\section*{Comments on the optimal truncation of the restore phase in refresh}

\paragraph{On ``the cell is restored''.}
Take a cell that stores a high level on a constant capacitance $C$. Its contact and access transistor together form a constant series resistance $R$, and the bit line is held at $V_1$ from the moment $t=0$ at which restoring begins. Leakage during the refresh slot is set to zero. Then $C\,dV_s/dt=(V_1-V_s)/R$, and with $\tau=RC$ and the starting level $V_0<V_1$,
\begin{equation}
V_s(t)=V_1-D\,e^{-t/\tau},\qquad D=V_1-V_0 .
\label{restore}
\end{equation}
A large contact resistance enters through $\tau$. The question is at which $t$ to close the word line.

\paragraph{On ``the cell then holds its data''.}
After the slot a constant leakage current $I$ lowers the level linearly. The cell must be reopened when it reaches the lowest readable level $V_{\min}<V_1$. The hold time is therefore
\begin{equation}
T_h(t)=\frac{C}{I}\left(V_1-V_{\min}-D\,e^{-t/\tau}\right),
\label{hold}
\end{equation}
and a restore time is admissible if $t\ge 0$ and $T_h(t)>0$.

\paragraph{Why $D$ does not depend on $t$.}
A shorter restore leaves a lower level, so one might expect the next restore to start lower too. It does not. The hold is used to its end, so each slot opens with the cell at $V_{\min}$, whatever $t$ was. The part of the slot before the restore then runs identically each time and ends at the same $V_0$. A shorter restore is paid for by an earlier refresh, with $D$ unchanged.

\paragraph{On ``refresh duty''.}
Let $t_0>0$ be the fixed time per slot spent on everything except restoring: opening the word line, sensing, closing and precharging. Let $n$ equal rows be refreshed one after another, with all $n$ slots fitting into one period $t_0+t+T_h$. The fraction of time taken by refresh is
\begin{equation}
\delta=\frac{n(t_0+t)}{t_0+t+T_h}=n\,\frac{r}{1+r},\qquad r=\frac{t_0+t}{T_h}.
\label{duty}
\end{equation}
Since $r/(1+r)=1-1/(1+r)$ grows with $r$, the same $t$ minimises $\delta$ and $r$. Whether the duty is referred to the hold time or to the full period thus makes no difference to the optimum.

\paragraph{The reduced problem.}
Put
\begin{equation}
x=\frac{t}{\tau},\qquad x_0=\frac{t_0}{\tau},\qquad a=\frac{V_1-V_{\min}}{D}>0 .
\end{equation}
Then
\begin{equation}
r=\frac{I\tau}{CD}\,F(x),\qquad F(x)=\frac{x_0+x}{a-e^{-x}},
\label{F}
\end{equation}
to be minimised over $x\ge 0$ with $e^{-x}<a$. The leakage current sits in the prefactor, so it sets the size of the duty but not the place of its minimum. The claim is that for $a<1+x_0$ the minimum lies at
\begin{equation}
\frac{t^*}{\tau}=x^*=-1-x_0-W_{-1}\!\left(-a\,e^{-1-x_0}\right)>0 .
\label{result}
\end{equation}

\paragraph{Which inverse is $W_{-1}$?}
The function $w e^w$ has derivative $(1+w)e^w$, which is negative for $w<-1$. On $(-\infty,-1]$ it therefore falls strictly, from the limit $0$ to $-1/e$. Its inverse there is $W_{-1}$, defined on $[-1/e,0)$. The argument in (\ref{result}) is in this range: it is negative, and $a<1+x_0$ gives
\begin{equation}
-a\,e^{-1-x_0}>-(1+x_0)\,e^{-(1+x_0)}>-\frac1e .
\label{range}
\end{equation}
The middle expression is the value of $we^w$ at $w=-1-x_0$. Because $we^w$ falls, the first inequality also says that $W_{-1}(-a e^{-1-x_0})<-1-x_0$, which is $x^*>0$.

\section*{First derivation: the sign of the slope}

\paragraph{Differentiate, and keep the numerator.}
The quotient rule gives
\begin{equation}
F'(x)=\frac{N(x)}{(a-e^{-x})^2},\qquad N(x)=a-(1+x_0+x)\,e^{-x}.
\label{slope}
\end{equation}
The denominator is positive, so $N$ carries the sign of the slope.

\paragraph{Why the stationary point is a minimum, and the lowest one.}
No second derivative of $F$ is needed. For $x\ge0$,
\begin{equation}
N'(x)=(x_0+x)\,e^{-x}>0,
\end{equation}
so $N$ rises strictly, towards the limit $a>0$. At the lower end of the admissible range it is negative:
\begin{itemize}
\item If $a<1$, the range begins at $x=\ln(1/a)$, where $N=-a\,(x_0+\ln(1/a))<0$.
\item If $1\le a<1+x_0$, it begins at $x=0$, where $N=a-1-x_0<0$.
\end{itemize}
Hence $N$ has one zero in the range. $F$ falls before it and rises after it, so the zero is the global minimum.

\paragraph{Solving for the zero.}
$N(x)=0$ reads
\begin{equation}
a\,e^{x}=1+x_0+x .
\label{stat}
\end{equation}
The unknown stands both in the exponent and outside it. Collect it in $y=1+x_0+x$, so that $e^x=e^{y}e^{-1-x_0}$. Then
\begin{equation}
(-y)\,e^{-y}=-a\,e^{-1-x_0}.
\end{equation}
Admissible $x$ has $y\ge 1+x_0>1$, hence $-y<-1$, and the inverse to be taken is $W_{-1}$. So $-y=W_{-1}(-a e^{-1-x_0})$, and $x=y-1-x_0$ is (\ref{result}).

\paragraph{What the other branch would give.}
The principal branch has $-y>-1$, thus $x<-x_0$ and $t_0+t<0$. It solves (\ref{stat}) but describes a slot of negative length.

\section*{Second derivation: a bound that is attained}

\paragraph{Turn the fraction over.}
Minimising $F$ is the same as maximising $1/F=(a-e^{-x})/(x_0+x)$, the hold time bought per unit of slot time, in reduced units. This route finds a ceiling for $1/F$ and then a point that touches it, without differentiating $F$.

\paragraph{One inequality.}
For real $u$, $e^u\ge 1+u$, with equality at $u=0$ and nowhere else. Choose a number $\lambda>0$ and set $u=-x-\ln\lambda$. Multiplication by $\lambda$ gives
\begin{equation}
e^{-x}\ge \lambda\,(1-x-\ln\lambda),
\end{equation}
and therefore
\begin{equation}
a-e^{-x}\le \lambda\,(x_0+x)+\left[a-\lambda\,(1+x_0-\ln\lambda)\right].
\label{support}
\end{equation}

\paragraph{Choosing $\lambda$.}
The bracket does not contain $x$. If $\lambda$ makes it vanish,
\begin{equation}
\lambda\,(1+x_0-\ln\lambda)=a ,
\label{lambda}
\end{equation}
then division of (\ref{support}) by $x_0+x>0$ leaves
\begin{equation}
\frac{a-e^{-x}}{x_0+x}\le\lambda ,
\label{bound}
\end{equation}
with equality at $x=-\ln\lambda$ and nowhere else. That point is the optimum, provided it is admissible.

\paragraph{Solving for $\lambda$, not for $x$.}
Write $w=\ln\lambda-1-x_0$, so $\lambda=e^{w+1+x_0}$. Equation (\ref{lambda}) becomes
\begin{equation}
w\,e^{w}=-a\,e^{-1-x_0}.
\end{equation}
Take $w=W_{-1}(-a e^{-1-x_0})$, which exists by (\ref{range}) and satisfies $w<-1-x_0$. Then $\ln\lambda<0$, so the touching point $x=-\ln\lambda$ is positive. Equality in (\ref{bound}) makes $a-e^{-x}=\lambda(x_0+x)>0$ there, so the hold time is positive as well. The point is admissible, and
\begin{equation}
x^*=-\ln\lambda=-1-x_0-w ,
\end{equation}
which is (\ref{result}) again.

\paragraph{A by-product.}
The ceiling is itself the optimal value: $F(x^*)=1/\lambda=e^{x^*}$. With (\ref{F}),
\begin{equation}
r_{\min}=\frac{I\tau}{CD}\,e^{t^*/\tau}.
\label{rmin}
\end{equation}

\paragraph{When $a\ge 1+x_0$.}
Put $\lambda=1$ in (\ref{support}) and divide by $x_0+x$:
\begin{equation}
\frac1{F(x)}\le 1+\frac{a-1-x_0}{x_0+x}\le\frac{a-1}{x_0}=\frac1{F(0)} .
\end{equation}
The least duty then lies at $t=0$: the level $V_0$ already exceeds $V_{\min}$ by so much that restoring does not repay its time. This is the meaning of the condition $a<1+x_0$.

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes start from (\ref{F}). They share the exponential restore with constant $\tau$, constant $C$ and $I$, no leakage within the slot, a hold used down to $V_{\min}$, equal rows, and $t_0$ independent of $t$.

\paragraph{The first route.}
It takes $t$ as continuous and $F$ as differentiable, and it needs the monotonic $N$ to pass from a stationary point to a global minimum. In return it gives the shape of the duty, falling and then rising. If $t$ must be a multiple of a clock step, the best admissible multiple is therefore a neighbour of $t^*$, or $t^*$ itself.

\paragraph{The second route.}
It needs $e^u\ge1+u$ and a $\lambda$ that solves (\ref{lambda}), but neither continuity of $t$ nor a slope of $F$. The bound (\ref{bound}) holds for each admissible $t$ separately, so on a clock grid (\ref{rmin}) remains a lower limit for $r$. By itself the bound does not say how $F$ runs between two points.

\section*{A cell with a high-resistance contact}

\paragraph{Numbers for the model.}
The restore constant is given as $\tau=$ 15~ns. Assumed are $t_0=$ 30~ns, $V_1=$ 1.1~V, $V_{\min}=$ 0.8~V, $V_0=$ 0.6~V, a droop rate $I/C=$ 3~V/s and $n=$ 8192 rows. Then $x_0=$ 2 and $a=$ 0.600, so $a<1+x_0$ holds. The Lambert function has the value −5.150, and (\ref{result}) gives $x^*=$ 2.150, or $t^*=$ 32.2~ns. The word line closes with the cell at 1.042~V.

\begin{center}
\begin{tabular}{lccc}
restore time & $t$ (ns) & hold time (ms) & duty $\delta$ (\%)\\
\hline
$\tau$ & 15 & 38.7 & 0.953\\
$t^*$ & 32.2 & 80.6 & 0.633\\
$3\tau$ & 45 & 91.7 & 0.670\\
$5\tau$ & 75 & 98.9 & 0.870\\
\end{tabular}
\end{center}

Restoring for $5\tau$ gives a longer hold than stopping at $t^*$, yet a higher duty. Stopping at $t^*$ lowers the duty by 27.3\% of its value at $5\tau$.

The slope of $F$ changes sign only once, from negative to positive, so the duty has a single minimum, at $t^*$. The figure shows this for the model cell as $\delta$ against the restore time $t$, with $\tau=$ 15~ns, $t_0=$ 30~ns, $V_1=$ 1.1~V, $V_{\min}=$ 0.8~V, $V_0=$ 0.6~V, $I/C=$ 3~V/s and $n=$ 8192 held fixed. The curve is steep on the side of short restores and rises slowly beyond $t^*$, so closing the word line somewhat too early costs more than closing it equally late.

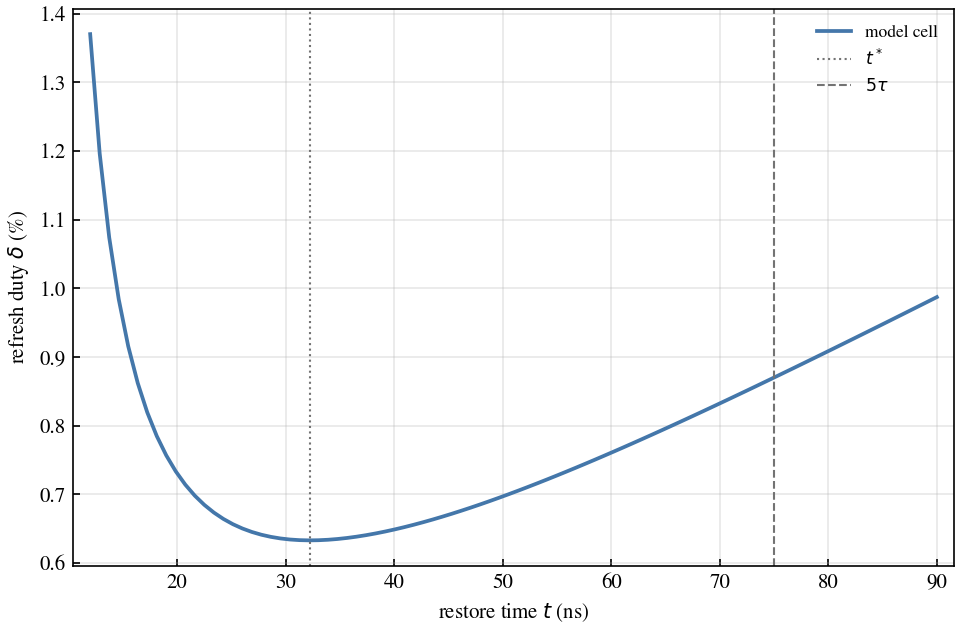

\paragraph{If the contact resistance rises a little.}
Hold $t_0$, $D$ and $a$ fixed and differentiate (\ref{stat}) with respect to $x_0$. Since $a e^{x^*}-1=x_0+x^*$, this gives $dx^*/dx_0=1/(x_0+x^*)$. With $t^*=\tau x^*$ and $x_0=t_0/\tau$,
\begin{equation}
\frac{dt^*}{d\tau}=x^*-\frac{x_0}{x_0+x^*} .
\end{equation}
For the model cell this is 1.67: to first order, each added nanosecond of $\tau$ moves the optimal closing time later by that many nanoseconds.